CORRELATED NUMBER AND MOBILITY FLUCTUATION NOISE IN AN n-CHANNEL MOSFET

Claim. Slow traps in the gate stack exchange electrons with the channel. Each captured electron shifts the flat-band voltage Vfb and also changes the Coulomb scattering. For acceptor-like traps in the linear regime

S_Id/Id² = (gm/Id)² S_Vfb [1 + α μ Cox Id/gm]², α > 0.

For donor-like traps the plus sign in the bracket becomes a minus sign.

1. CONVENTIONS AND PREMISES

Symbols
- q > 0 is the elementary charge. Charge densities and capacitances are per unit area.
- The channel has width W and length L. Qn > 0 is the magnitude of the inversion charge density, μ the electron mobility.
- Spectra are one-sided: S_X(f) = 4 ∫₀^∞ C_X(t) cos(2πft) dt, with C_X(t) the autocorrelation of δX. Then ∫₀^∞ S_X df is the variance, and δY = kδX gives S_Y = k²S_X.
- All spectra below are the contributions of trapped charge.

Premises
P1. Linear regime: Vd is constant and kept to first order, so Id = (W/L) μ Qn Vd. Series resistance is set to zero.
P2. The gate stack is an interlayer (capacitance C1) on the silicon and a HfO2 layer (capacitance C2) under the gate. The active traps lie in the plane between the two layers, with charge density σ. No other charge in the stack fluctuates.
P3. The silicon charge and the current follow σ without delay at the frequencies considered.
P4. Charged traps scatter independently, and their scattering adds to the other mechanisms by Matthiessen's rule.
P5. All active traps are of one kind. Acceptor-like: neutral when empty, negative when filled. Donor-like: positive when empty, neutral when filled.
P6. Fluctuations are small and kept to first order. Gate and drain voltages do not fluctuate.

2. FROM TRAPPED CHARGE TO FLAT-BAND VOLTAGE

Let D be the displacement, counted positive from gate to silicon, and Qs the total silicon charge density, a function of the surface potential ψs.

Gauss's law at the silicon surface: D(interlayer) = −Qs.
Gauss's law at the trap plane: D(interlayer) − D(HfO2) = σ, hence D(HfO2) = −Qs − σ.

The voltage across the stack is the sum of the two drops:

D(HfO2)/C2 + D(interlayer)/C1 = −Qs/Cox − σ/C2, with 1/Cox = 1/C1 + 1/C2.

With Φms the work-function difference expressed as a voltage,

Vg = Φms + ψs − Qs(ψs)/Cox − σ/C2.

Flat band means ψs = 0 and Qs = 0, so

Vfb = Φms − σ/C2, (1)
Vg − Vfb = ψs − Qs(ψs)/Cox. (2)

By (2) the silicon depends on Vg and σ through the single variable u = Vg − Vfb. Hence Qn = Qn(u).

Define the equivalent charge at the silicon interface, Qot = (Cox/C2) σ. Then (1) gives

δVfb = −δσ/C2 = −δQot/Cox. (3)

3. FROM A LOCAL CHARGE TO THE TERMINAL CURRENT

A single trapped electron acts locally. Two steps show that the area average of σ determines the current to first order.

Step a: conductance average. Let G(r) be the local sheet conductance and φ the electron quasi-Fermi potential. The sheet current density is −G∇φ, and its divergence vanishes. The dissipated power is

Vd Id = ∫ G |∇φ|² dA.

A change δG also changes φ by some δφ, which is zero at both contacts. Its first-order contribution to the power is 2∫ G∇φ·∇δφ dA. Integration by parts makes this zero, because ∇·(G∇φ) = 0, δφ = 0 at the contacts and no current crosses the side edges. What remains is

Vd δId = ∫ δG |∇φ|² dA.

The unperturbed channel is uniform, with |∇φ| = Vd/L. Division by Vd Id = G (Vd/L)² W L gives

δId/Id = (1/WL) ∫ (δG/G) dA. (4)

Step b: charge average. In a uniform channel the linear response has the form

δG(r)/G = ∫ K(r − r′) δσ(r′) dA′.

Let the range of K be small against W and L, with edge contributions dropped. Averaging over r then gives δId/Id = K₀ δσ̄, where K₀ = ∫ K dA and δσ̄ is the area average of δσ. A uniform δσ produces the same K₀, so

K₀ = ∂ln Id/∂σ for uniform σ, at fixed Vg and Vd. (5)

The uniform problem is therefore sufficient. From here on δσ, δQot and δVfb denote area averages.

4. FROM TRAPPED CHARGE TO MOBILITY

Let Nc be the number of charged traps per area. By P4

1/μ = 1/μb(u) + a(u) Nc, a(u) > 0. (6)

Here μb is the mobility without charged traps. The dependence of a on u admits screening by the inversion layer.

Sign of the charge:
- Acceptor-like: σ = −qNc, so δNc = −δσ/q. Capture makes σ more negative and adds a scatterer.
- Donor-like: σ = +qNc, so δNc = +δσ/q. Capture also makes σ more negative, but removes a scatterer.

With s = +1 for acceptor-like and s = −1 for donor-like traps, and ασ = a/q > 0,

δ(1/μ) at fixed u = −s ασ δσ. (7)

In terms of the equivalent charge, δσ = (C2/Cox) δQot. Define α = ασ C2/Cox > 0. With (3),

δ(1/μ) at fixed u = −s α δQot = +s α Cox δVfb. (8)

The conversion leaves the product α Cox = ασ C2. Both α and ασ have the unit V·s/C.

For s = +1 an added electron has δQot < 0, which by (8) gives δ(1/μ) > 0: the mobility falls. By (3) it also gives δVfb > 0, so u and the inversion charge fall. Both effects lower the current.

5. CURRENT RESPONSE

Take the logarithm of P1:

ln Id = ln(W Vd/L) + ln Qn(u) + ln μ(u, σ).

Define gm = ∂Id/∂Vg at fixed Vd and fixed σ. Since ∂u/∂Vg = 1 at fixed σ,

gm/Id = ∂ln Qn/∂u + ∂ln μ/∂u. (9)

Thus gm contains the gate-voltage dependence of the mobility, including that of a(u).

Now let σ fluctuate at fixed Vg. Then δu = −δVfb, and

δId/Id = (gm/Id) δu + (δμ/μ) at fixed u.

Since δμ/μ = −μ δ(1/μ), equation (8) gives −s α μ Cox δVfb for the last term. Therefore

δId/Id = −(gm/Id) δVfb − s α μ Cox δVfb
= −(gm/Id) [1 + s α μ Cox Id/gm] δVfb. (10)

The first term is the number fluctuation together with the mobility change caused by the shift of u. The second is the direct change of Coulomb scattering. No effect is counted twice, because the second term is taken at fixed u.

6. NOISE FORMULA

Equation (10) has the form δY = kδX, with a coefficient fixed by the bias point. Hence

S_Id/Id² = (gm/Id)² S_Vfb [1 + s α μ Cox Id/gm]². (11)

With s = +1 this is the claim.

Expansion of the square shows the correlation:

S_Id/Id² = S_Vfb [(gm/Id)² + 2 s α μ Cox gm/Id + (α μ Cox)²].

The middle term is twice the cross-spectrum of the two effects. It is positive for acceptor-like and negative for donor-like traps. Adding the powers of two independent sources would omit it.

Referred to the gate, with S_Vg = S_Id/gm²,

S_Vg = S_Vfb [1 + s α μ Cox Id/gm]². (12)

7. THE FLAT-BAND SPECTRUM FROM TRAPS

Equation (11) holds for any S_Vfb that satisfies the premises. A trap model now supplies one.

One trap. Let n be 0 or 1, with capture rate c and emission rate e, both constant at the bias point. The mean obeys

d⟨n⟩/dt = c(1 − ⟨n⟩) − e⟨n⟩.

The stationary mean is p = c/(c + e), and deviations decay as exp(−t/τ) with 1/τ = c + e. Because n² = n, the variance is p − p² = p(1 − p). Thus

C_n(t) = p(1 − p) exp(−t/τ),
S_n(f) = 4p(1 − p) τ/(1 + ω²τ²), ω = 2πf. (13)

Many traps. Each capture changes the average charge density by −q/(WL), for either kind of trap. For independent traps the spectra add:

S_σ = [q²/(WL)²] Σ 4pᵢ(1 − pᵢ) τᵢ/(1 + ω²τᵢ²). (14)

Further premises for this section:
- The trap density per area and energy, Dt, is constant in energy.
- p = 1/(1 + exp[(E − EF)/kT]), with any degeneracy factor absorbed into E.
- At each energy ln τ is distributed uniformly between ln τ₁ and ln τ₂. With Λ = ln(τ₂/τ₁), the probability density is 1/(Λτ).
- The sum is replaced by its mean over this distribution.

Energy integral. Since p(1 − p) = −kT dp/dE, and p runs from 1 to 0,

∫ p(1 − p) dE = kT.

Time-constant integral:

∫ from τ₁ to τ₂ of [4τ/(1 + ω²τ²)] dτ/(Λτ) = (4/Λω) [arctan(ωτ₂) − arctan(ωτ₁)] = χ/(Λf),

χ = (2/π) [arctan(ωτ₂) − arctan(ωτ₁)].

There are WL Dt dE traps in the energy interval dE, so

S_σ = q² kT Dt χ/(W L Λ f), S_Vfb = S_σ/C2². (15)

In the limit ωτ₁ → 0 and ωτ₂ → ∞, χ → 1 and the spectrum varies as 1/f. In this model S_Vfb does not depend on gate voltage.

8. STRONG-INVERSION FORM

Add three premises:
- Qn = Cox V, with overdrive V = Vg − Vt. The difference Vt − Vfb is constant, so V and u differ by a constant.
- At the mean trapped charge, μ = μ₀/(1 + θV).
- α does not depend on V.

Then Id = (W/L) Cox Vd μ₀ V/(1 + θV). Differentiation at fixed σ gives

gm = (W/L) Cox Vd μ₀/(1 + θV)²,
Id/gm = V(1 + θV). (16)

The attenuation factor cancels in the product μ Id/gm = μ₀V. Equation (12) becomes

S_Vg = S_Vfb [1 + s α μ₀ Cox V]². (17)

Consequences
- For acceptor-like traps √S_Vg is linear in V. The intercept at V = 0, extrapolated from strong inversion, is √S_Vfb. Slope divided by intercept is α μ₀ Cox. With μ₀ and Cox known, α follows.
- The two terms of the bracket have equal magnitude at V* = 1/(α μ₀ Cox) = 1/(ασ μ₀ C2).
- For donor-like traps the two terms cancel at V*, provided V* lies in strong inversion.

9. NUMERICAL ILLUSTRATION: HfO2 GATE STACK WITH STRONG REMOTE COULOMB SCATTERING

Take a model silicon nMOSFET with acceptor-like traps at the boundary between interlayer and HfO2. The results belong to this model.

Given conditions
- T = 300 K, f = 10 Hz
- W = 1000 nm, L = 1000 nm
- Vd = 0.01 V, overdrive V = 0.5 V
- interlayer thickness 1 nm, HfO2 thickness 3 nm

Assumed model parameters
- relative permittivities: interlayer 4, HfO2 layer 20
- μ₀ = 200 cm²/(V·s), θ = 0.5 V⁻¹
- ασ = 5000 V·s/C
- Dt = 10¹² cm⁻² eV⁻¹
- τ₁ = 10⁻⁶ s, τ₂ = 1000 s

Stack. Each layer capacitance is its permittivity divided by its thickness:
C1 = 3.54 × 10⁻⁶ F/cm²
C2 = 5.90 × 10⁻⁶ F/cm²
Cox = 2.21 × 10⁻⁶ F/cm²
α = ασ C2/Cox = 1.33 × 10⁴ V·s/C

Bias point. The mobility law and (16) give:
μ = 160 cm²/(V·s)
Id = 1.77 × 10⁻⁶ A
Id/gm = 0.625 V

Flat-band noise. From (15), with Λ = 20.7 and χ = 0.99995:
S_Vfb = 9.19 × 10⁻¹² V²/Hz

Mobility term:
α μ Cox Id/gm = 2.95

This term exceeds 1, so the direct mobility effect outweighs the term (gm/Id) δVfb. That is the meaning of strong remote Coulomb scattering here. The two are equal at V* = 0.169 V, below the chosen overdrive.

Result from (11):
bracket squared = 15.6
S_Id/Id² = 3.67 × 10⁻¹⁰ Hz⁻¹
S_Id = 1.15 × 10⁻²¹ A²/Hz

Without the mobility term the same traps would give S_Id/Id² = 2.35 × 10⁻¹¹ Hz⁻¹.

The full noise from (11) is compared with what remains without the mobility term and with the direct mobility term alone, as the overdrive V varies at f = 10 Hz with all other parameters as above. The two partial curves cross at V* = 0.169 V, where the full noise is four times either of them because the amplitudes add. Above V* the curve without the mobility term falls away steeply, while the full noise approaches the direct mobility term from above.

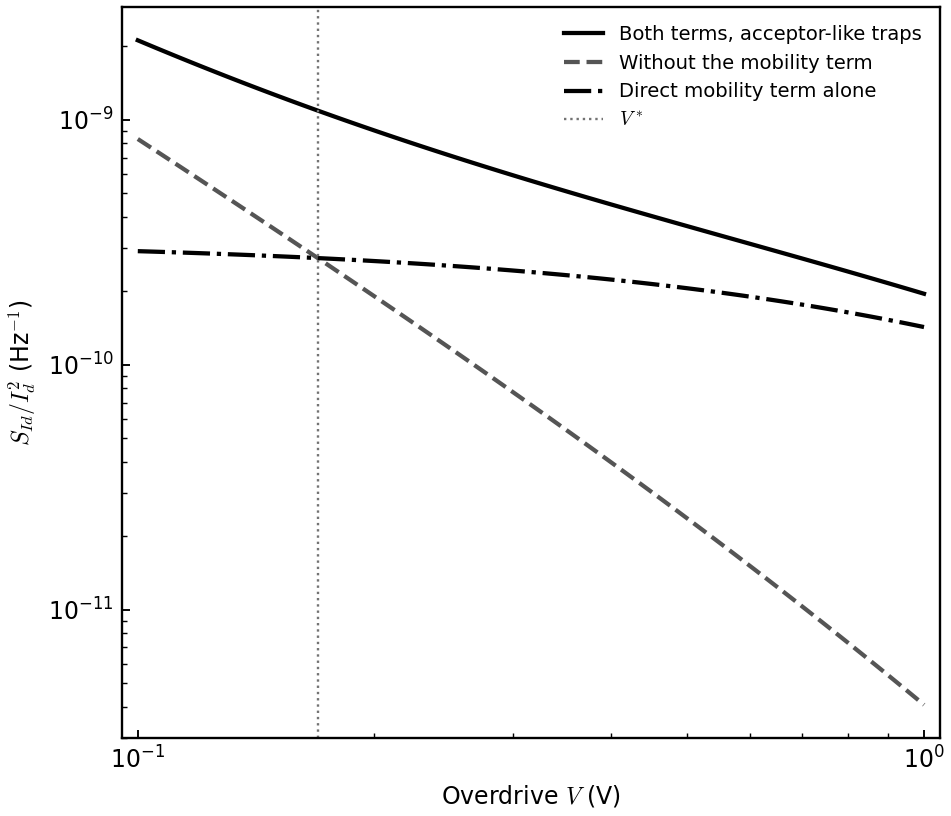

Check of P6. The variance of the average charge density, summed over all frequencies, is q² kT Dt/(WL). Through (3) and (10) it gives a root-mean-square relative current fluctuation of 2.76 × 10⁻⁴. This is small compared with 1, as the first-order expansion requires.